# The green line's slope is not a fit

You read the green dashed line as a straight-line fit to the first black points, so its agreement with them seemed to tell you nothing. Only its starting height comes from the scattering calculation. Its slope comes from a different calculation: put an argon atom in a weak, uniform electric field, find the induced dipole moment, and divide by the field. That gives the polarizability, $\alpha = 10.69\,a_0^3$, with no scattered electron involved.

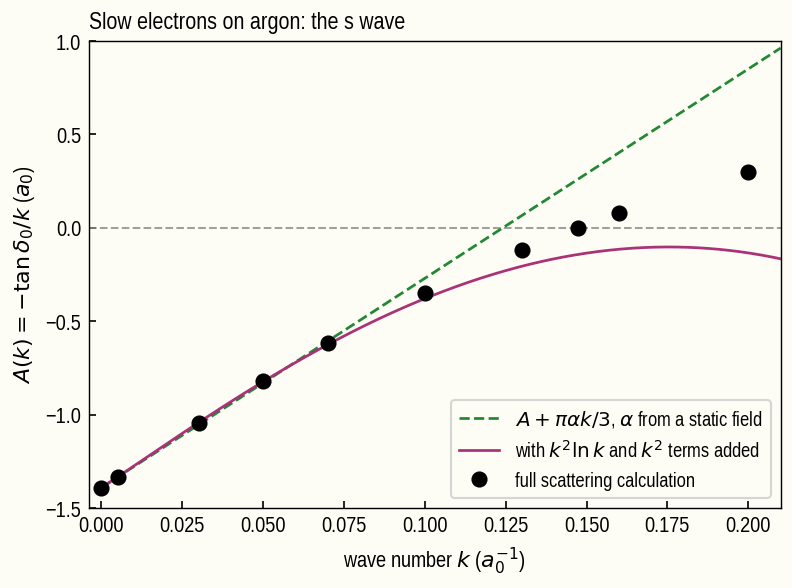

Now go the other way and get $\alpha$ from the black points alone. They show $A(k)=-\tan\delta_0/k$, where $\delta_0$ is the s-wave phase shift and $k$ the electron's wave number. Read the heights at $k=0$ and $k=0.05\,a_0^{-1}$. I get a rise of about $0.57\,a_0$, so

$$\text{slope}\approx\frac{0.57}{0.05}=11.4\,a_0^2,\qquad \alpha\approx\frac{3\times 11.4}{\pi}\approx 10.9\,a_0^3 .$$

(The slope is $\pi\alpha/3$ in atomic units, which hide a division by one $a_0$.) That is within about 2% of the static-field value.

**Why should a phase shift know about a dipole moment?** Look at how the points leave the left edge: at an angle, not horizontally. If the force had a finite range, $A(k)$ would contain only even powers of $k$ and would start out flat. But the electron polarizes the atom, and the induced dipole attracts it with a potential $-\alpha/(2r^4)$, which has no sharp end. This tail produces the term linear in $k$. The term builds up at distances around $1/k$, which is $20\,a_0$ for the point we used, far outside the atom. That is why no other property of argon enters the slope. The details of the interior go into the starting height and the later curvature.

**How far can you trust the line?** Repeat the estimate with the first and last black points. Your $\alpha$ should come out about a quarter too small, because the line is only the start of an expansion for small $k$. The magenta curve adds the next two terms, in $k^2\ln k$ and $k^2$, and it does have a fitted constant: its $k^2$ coefficient was set using the scattering result at $k=0.03\,a_0^{-1}$. It follows the points closely to about $k=0.07\,a_0^{-1}$, but at the last point it is far too low, so still higher terms matter there. Read the slope near the left edge.

**What does the agreement prove?** The scattering model was given a tail with this same $\alpha$, so the black points aren't an independent determination of argon's polarizability. They show that the phase shifts hand back the $\alpha$ that was put into the tail. In a laboratory the two routes really would be separate: the dielectric constant of argon gas on one side, slow-electron scattering on the other.